EIT cooling of drumhead modes: comments on the cooling condition and the limit n_ss = (Γ/4Δ)²

Comment 1. Premises and signs

Each ion is a Λ system with two stable lower states |g⟩ and |r⟩ and one excited state |e⟩, which decays to both lower states at total population rate Γ. A probe laser drives |g⟩↔|e⟩ with Rabi frequency Ω_p, a coupling laser drives |r⟩↔|e⟩ with Rabi frequency Ω_c. Both are real and positive. Each laser frequency exceeds its transition frequency by the same Δ > 0. This is blue detuning at two-photon resonance.

All frequencies in the formulas are angular frequencies, and Hamiltonians are divided by ħ. For one ion in one mode of frequency ν, with X = a + a†, the rotating-frame Hamiltonian is

H = ν a†a − Δ|e⟩⟨e| + ½[Ω_p e^(iη_p X)|e⟩⟨g| + Ω_c e^(iη_c X)|e⟩⟨r| + h.c.].

Here η_p and η_c are the wavevector components along the motion, times the zero-point length z₀ = √(½ħ/(Mν)).

Three further premises are used.
(a) The Lamb-Dicke parameters are small, and rates are kept to second order in them.
(b) Internal relaxation is fast compared with all motional rates.
(c) Motional rates are small against ν and against the spacings of the mode frequencies, so coherences between number states average out.

Comment 2. Why the carrier vanishes

Put Ω = √(Ω_p² + Ω_c²) and define

|D⟩ = (Ω_c|g⟩ − Ω_p|r⟩)/Ω,  |B⟩ = (Ω_p|g⟩ + Ω_c|r⟩)/Ω.

With η_p = η_c = 0 the two paths from |D⟩ to |e⟩ have amplitudes ½Ω_pΩ_c/Ω and −½Ω_pΩ_c/Ω. They cancel, while |B⟩ couples to |e⟩ with strength Ω/2. An ion in |B⟩ or |e⟩ continues to scatter until a decay leaves it in |D⟩, so |D⟩ is the internal steady state.

There are two consequences. No photon is absorbed without a change of motional state at zeroth order. There is also no spontaneous emission from that order, so the recoil diffusion that would accompany carrier scattering is absent at second order in the Lamb-Dicke parameters.

Comment 3. Which Lamb-Dicke parameter enters

With motion included, the coupling out of the dark state is

⟨e|H|D⟩ = ½(Ω_pΩ_c/Ω)(e^(iη_p X) − e^(iη_c X)) = iκX + second order,

κ = ½ηΩ_pΩ_c/Ω,  η = η_p − η_c.

The common part of the two wavevectors has dropped out: what moves the ion out of |D⟩ is the gradient of the relative laser phase. Since X connects n to n − 1 with element √n and to n + 1 with element √(n+1), the first-order coupling drives the two sidebands.

Comment 4. The sideband response, with the strong coupling kept in full

Start in |D⟩|n⟩. Let ε be the energy that the motion gives to the internal state: ε = +ν for n → n − 1 (red sideband) and ε = −ν for n → n + 1 (blue sideband). Let m be the matching element √n or √(n+1). Before the first emission, and with the amplitude of |D⟩|n⟩ equal to 1 at leading order, the amplitudes in |e⟩ and |B⟩ obey

i dc_e/dt = (−ε − Δ − iΓ/2)c_e + (Ω/2)c_B + iκm,
i dc_B/dt = −ε c_B + (Ω/2)c_e.

Loss from |e⟩ damps the transients of both amplitudes, because Ω mixes them. In the steady state the second line gives c_B = Ωc_e/2ε. Inserted in the first line, this yields

c_e = iκm/[f(ε) + iΓ/2],  f(ε) = ε + Δ − Ω²/4ε.

The emission rate is Γ|c_e|² = κ²m²S(ε), with

S(ε) = Γ/[f(ε)² + Γ²/4].

At ε = 0 the second amplitude equation gives c_e = 0 directly. This is the zero of the response, S(0) = 0.

After the emission the ion returns to |D⟩ in the new number state. Another change of n during this return has a probability of second order in the Lamb-Dicke parameters, and so enters the rates at fourth order. The transition rates are therefore

n → n − 1: nA₋, with A₋ = κ²S(+ν),
n → n + 1: (n+1)A₊, with A₊ = κ²S(−ν).

Comment 5. Where the narrow peak lies, and why it is narrow

S(ε) cannot exceed 4/Γ, and it reaches this value where f(ε) = 0, that is, where ε² + Δε − Ω²/4 = 0. The positive root is the light shift

δ = [√(Δ² + Ω²) − Δ]/2.

The negative root is −(δ + Δ). Near a root ε₀, f(ε) ≈ f′(ε₀)(ε − ε₀) with f′(ε₀) = 1 + Ω²/4ε₀². Using Ω²/4 = δ(δ + Δ), the full widths at half maximum, to first order in Γ, are

at δ: Γδ/(2δ + Δ),
at −(δ + Δ): Γ(δ + Δ)/(2δ + Δ).

The two widths add up to Γ, and for Δ > 0 the peak at δ is the narrower one. It lies at positive ε, on the side of the red sideband. The cooling condition is thus

δ = ν, or equivalently Ω² = 4ν(ν + Δ).

The Ω in this condition contains both lasers. For Ω_p → 0 it becomes Ω_c, and the light shift becomes [√(Δ² + Ω_c²) − Δ]/2.

Comment 6. From two rates to a mean number

Let P_n be the population of number state n. Multiplying its rate equation by n and summing gives

d⟨n⟩/dt = A₊(⟨n⟩ + 1) − A₋⟨n⟩.

For A₋ > A₊ the steady value is n_ss = A₊/(A₋ − A₊), approached at rate A₋ − A₊. The prefactor κ² cancels, so n_ss contains η neither as a factor nor as a divisor at this order.

Introduce s = Ω²/4ν − ν. Then f(+ν) = Δ − s and f(−ν) = Δ + s. Since 1/S = (f² + Γ²/4)/Γ,

n_ss = [f(ν)² + Γ²/4]/[f(−ν)² − f(ν)²] = [(Δ − s)² + Γ²/4]/(4Δs).

With Δ > 0, cooling requires s > 0, which means Ω > 2ν. The condition δ = ν is s = Δ. The red sideband then has f = 0 and the blue one has f = 2Δ, hence

n_ss = (Γ²/4)/(4Δ²) = (Γ/4Δ)².

No expansion in Γ/Δ or ν/Δ was made in this step.

Comment 7. The peak condition is not quite the minimum

The choice s = Δ maximises S(+ν). To minimise n_ss over s at fixed Δ and Γ, write

n_ss = [s − 2Δ + (Δ² + Γ²/4)/s]/(4Δ).

The derivative vanishes at s = √(Δ² + Γ²/4), and the second derivative is positive there. The minimum is

n_min = ½[√(1 + Γ²/4Δ²) − 1].

Expanding the root for small Γ/Δ gives n_min = (Γ/4Δ)² + terms of order (Γ/Δ)⁴. The two criteria therefore share the leading term of the limit.

Comment 8. From one ion to the drumhead modes

Take a planar crystal of equal ions, with the magnetic field of the Penning trap along z, normal to the plane. The magnetic force has no z component, so small axial displacements obey a symmetric stiffness matrix. Its eigenvectors b_jm (ion j, mode m) are real and can be chosen orthonormal. Ion j then couples to mode m with η_jm = b_jm η_m, where η_m = q√(½ħ/(Mν_m)) and q is the length of the difference wavevector, taken along z.

Each ion sits in its own dark state. The first-order coupling excites one ion at a time, and excitations of different ions are orthogonal states. Without interaction between the excited dipoles, which is a premise here, the rates of the ions add:

Σ_j η_jm² = η_m² Σ_j b_jm² = η_m².

Under equal illumination, A₋ and A₊ for a mode are those of a single ion with parameter η_m, whatever the number of ions.

The two beams have equal in-plane wavevector components. In-plane motion then shifts both laser frequencies by the same amount, so two-photon resonance is preserved and the shift enters through Δ. The model sets this common shift to zero, so that all ions share one Δ.

One value of Ω can satisfy δ = ν for one frequency. If it is tuned to ν₀, another mode has

s_m = ν₀(ν₀ + Δ)/ν_m − ν_m,

and its steady number follows from the formula for n_ss in Comment 6 with s = s_m.

Comment 9. Numbers for a Be⁺ crystal

The ion mass is 9.012 amu. All other inputs are assumed parameters of a model crystal:

Γ/2π = 20 MHz
Δ/2π = 400 MHz
Ω_p/2π = 2 MHz
three drumhead frequencies ν/2π = 1.6, 1.4 and 1.2 MHz
optical wavelength 300 nm for both beams
sine of the angle between each beam and the crystal plane: 0.2, with one beam from above and one from below

The last two entries give q = (4π/λ) sin θ, and η = 0.157 for the mode at 1.6 MHz.

Tuning the light shift to this mode requires Ω/2π = 50.7 MHz, hence Ω_c/2π = √(Ω² − Ω_p²)/2π = 50.7 MHz. The steady mean numbers are

mode at 1.6 MHz: n_ss = (Γ/4Δ)² = 1.56 × 10⁻⁴
mode at 1.4 MHz: n_ss = 0.00466
mode at 1.2 MHz: n_ss = 0.0212

With A₋ = 4κ²/Γ and A₊ = κ²Γ/(4Δ² + Γ²/4), the tuned mode approaches its limit at A₋ − A₊ = 3.09 × 10⁴ s⁻¹. The width of the narrow peak is Γν/(2ν + Δ) = 4.99 × 10⁵ s⁻¹, which is 16.2 times A₋. In this model one setting of the two lasers brings all three modes below a mean number of 0.05, and the tuned mode reaches (Γ/4Δ)².

The steady mean number has a sharp minimum close to the mode frequency that matches the light shift, and it rises on both sides. The curve shows n_ss against ν/2π with the lasers left at the setting for 1.6 MHz, at Δ/2π = 400 MHz and Γ/2π = 20 MHz. The two lower drumhead modes lie well above (Γ/4Δ)² but still below 0.05.

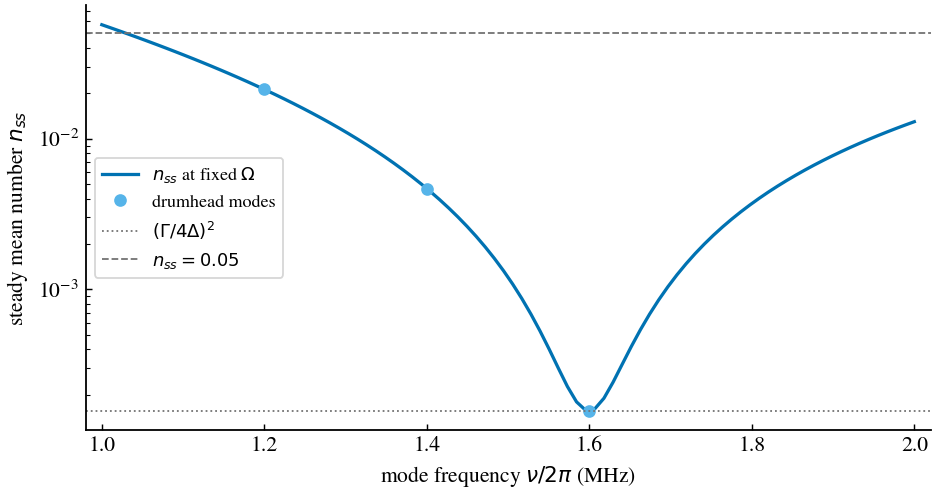

